The annealing bound of a bonded pair, inferred from curvature and strain

The data

An InP layer (1) of thickness h₁ = 10 µm is joined to a silicon wafer (2) of thickness h₂ = 500 µm by surface-activated bonding. Two quantities are read at five temperatures T. One is the curvature κ, positive when the InP face is convex. The other is the in-plane elastic strain e₁ of the layer, averaged over its thickness and positive in tension. The readings are made for this exercise and rounded as data are, so what is inferred from them belongs to the model and is not a measured property of InP.

T (K) | κ (m⁻¹) | e₁ (ppm)
320 | 0.0043 | -36
350 | 0.0114 | -86
380 | 0.0192 | -152
410 | 0.0266 | -201
440 | 0.0338 | -264

The standard errors are σ(κ) = 0.0002 m⁻¹ and σ(e₁) = 5 ppm. In a second specimen, held at the temperature at which it is flat, an interface area A = 20 mm² is opened slowly and the load is removed. The net work spent is E = 6.0 × 10⁻⁶ J, with a standard error of 10 percent. All errors are independent; temperatures, thicknesses and the area are taken as free of error.

We seek the biaxial modulus M₁ of the layer, the difference Δα = α₁ − α₂ of the expansion coefficients, the stress-free temperature T₀ and the separation energy W per unit area. From these follows the temperature up to which complete separation is energetically forbidden.

The model

Both plates are linearly elastic cubic crystals with (001) faces, at uniform temperature and free of external load. They are flat and unstressed at T₀. We use linear plate kinematics with a uniform spherical curvature, and treat the pair as wide compared with its thickness, omitting edge terms. The moduli, the expansion coefficients and W are taken as independent of temperature and time, and all of the work E goes into separating the interface.

An equal strain e along both in-plane axes, with zero normal stress, produces the normal strain −2c₁₂e/c₁₁. The in-plane stress is then Me, with

M = c₁₁ + c₁₂ − 2c₁₂²/c₁₁,

and the two axes together store the energy density Me². The compiled values for silicon, c₁₁ = 165.64 GPa and c₁₂ = 63.94 GPa (Oses 2018), give M₂ = 180.2 GPa.

At a height ζ above the mid-plane of plate i, measured toward the InP face, the elastic strain is eᵢ + κζ. Force balance requires opposite forces per unit length, −N in the layer and N in the wafer, so that

e₁ = −N/(M₁h₁), e₂ = N/(M₂h₂).

The mid-planes lie a distance d = (h₁ + h₂)/2 apart. Moment balance gives

Bκ = Nd, with B = (M₁h₁³ + M₂h₂³)/12.

The total strain, elastic plus thermal, is continuous at the bond and has the slope κ through the whole thickness. Its difference between the mid-planes is therefore κd = e₁ − e₂ + ε, where ε = Δα(T − T₀) is the mismatch. Substitution gives ε = NC, with the compliance

C = 1/(M₁h₁) + 1/(M₂h₂) + 3(h₁ + h₂)²/(M₁h₁³ + M₂h₂³). (1)

The last term equals d²/B. Integrating the energy density through both plates gives the stored energy per unit area,

U = M₁h₁e₁² + M₂h₂e₂² + Bκ² = N²C = ε²/C. (2)

Complete separation of the fully bonded pair releases U and costs W. At fixed temperature and without external work the free energy cannot rise, so complete separation is forbidden while U < W, that is, while

|Δα(T − T₀)| < √(WC). (3)

For equal moduli M and equal thicknesses h, (1) gives C = 8/(Mh).

The argument compares two end states. It does not exclude a partial crack, and it does not imply separation once (3) is violated. An observed separation would thus give the inequality W ≤ U, and a value of W needs the separate reading E.

The inversion

In the model both readings are linear in temperature, κ = k(T − T₀) and e₁ = −s(T − T₀), with

k = Δα d/(BC), s = Δα/(M₁h₁C). (4)

To leading order in h₁, k = 6M₁h₁Δα/(M₂h₂²) and U = M₁h₁ε². In that limit the curvature fixes the product M₁Δα, whereas the bound needs M₁Δα². The strain supplies the second equation.

For any thickness, Δα and C cancel from the ratio r = k/s = M₁h₁d/B. Solving for M₁, and then using the strain difference between the mid-planes, gives

M₁ = rM₂h₂³/[h₁(12d − rh₁²)], (5)

Δα = s + sM₁h₁/(M₂h₂) + kd. (6)

The solution is unique, and M₁ is positive for 0 < r < 12d/h₁². The second specimen stores no mismatch energy, so W = E/A. Since U = Nε and N = M₁h₁s(T − T₀), the bound (3) becomes |T − T₀| < Θ, with

Θ = √[W/(M₁h₁sΔα)]. (7)

Let ⟨ ⟩ denote the mean over the five readings, and put xⱼ = Tⱼ − ⟨T⟩ and S = Σxⱼ². Least squares gives

k = Σxⱼκⱼ/S = 2.47 × 10⁻⁴ m⁻¹ K⁻¹,

s = −Σxⱼe₁ⱼ/S = 1.90 ppm/K.

We take T₀ from the zero of the curvature line, T₀ = ⟨T⟩ − ⟨κ⟩/k.

How the errors carry through

Errors are propagated to first order. The slopes are linear in the readings, so their relative standard errors are

u(k) = σ(κ)/(k√S) = 0.85 percent,

u(s) = σ(e₁)/(s√S) = 2.8 percent.

The mean ⟨κ⟩ has the standard error σ(κ)/√5. Its covariance with k is proportional to Σxⱼ = 0. Hence ⟨κ⟩, k, s and W are four uncorrelated quantities.

Put b = M₁h₁³/(M₂h₂³), so that 12d − rh₁² = 12d/(1 + b). Differentiating (5) gives

δln M₁ = (1 + b)(δln k − δln s).

The three terms of (6) stand in the same proportion as the three terms of (1). Weighting their logarithmic changes accordingly gives

δln Δα = g δln k + (1 − g) δln s, with g = [d²/B + (1 + b)/(M₂h₂)]/C.

Here b = 4.2 × 10⁻⁶ and g = 0.042. Inserting both results in (7), with p = b + g, gives

δln Θ = ½ δln W − ½(1 + p) δln k − ½(1 − p) δln s.

The zero of the curvature line shifts by

δT₀ = −δ⟨κ⟩/k + (⟨T⟩ − T₀) δln k.

Adding the uncorrelated contributions in quadrature, we obtain

M₁ = 95.7 ± 2.8 GPa,
Δα = 1.99 ± 0.05 ppm/K,
T₀ = 302.9 ± 0.7 K,
W = 0.30 ± 0.03 J/m²,
Θ = 288 ± 15 K.

These errors treat M₂ as known. At fixed slopes, (5) makes M₁ proportional to M₂, so an error in M₂ leaves Δα unchanged and scales Θ as 1/√M₂.

The strain line has a zero of its own, ⟨T⟩ + ⟨e₁⟩/s = 302.3 ± 2.5 K, with its error found in the same way. The model requires the two zeros to coincide, and they differ by less than the standard error of their difference.

The annealing limit

The upper limit of the range (3) is T₊ = T₀ + Θ. The slope k enters both terms, so its two contributions must be combined before squaring:

δT₊ = −δ⟨κ⟩/k + [⟨T⟩ − T₀ − ½(1 + p)Θ] δln k − ½(1 − p)Θ δln s + ½Θ δln W.

The four standard contributions have the magnitudes 0.36, 0.62, 3.8 and 14.4 K, in that order, and the result is

T₊ = 591 ± 15 K.

The separation energy is the largest source of error, with 93 percent of the variance. Halving its error would reduce the standard error of T₊ to 8.2 K.

A proposed anneal at 670 K lies more than three standard errors above T₊. There the central values give U/W = 1.62, so energy does not forbid complete separation. Solving WC = ε² for h₁, with the other parameters unchanged, shows that thinning the layer to 6.1 µm raises T₊ to the proposed temperature.

The limit T₊ = T₀ + √(WC)/Δα is plotted against the layer thickness for h₂ = 500 µm and the central values of M₁, Δα and T₀, with W at 0.30 J/m² and one standard error to either side. Between T₀ and the curve complete separation is forbidden; the central curve rises from 591 K at the specimen's 10 µm to the proposed 670 K at 6.1 µm. The thin-layer limit C = 1/(M₁h₁) omits the stretching and bending of the wafer and lies below the full result, increasingly so for thicker layers.

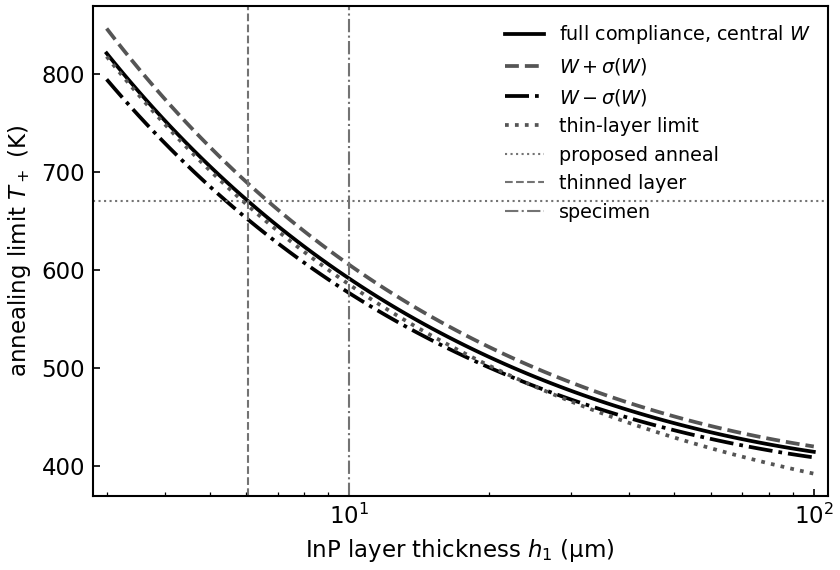

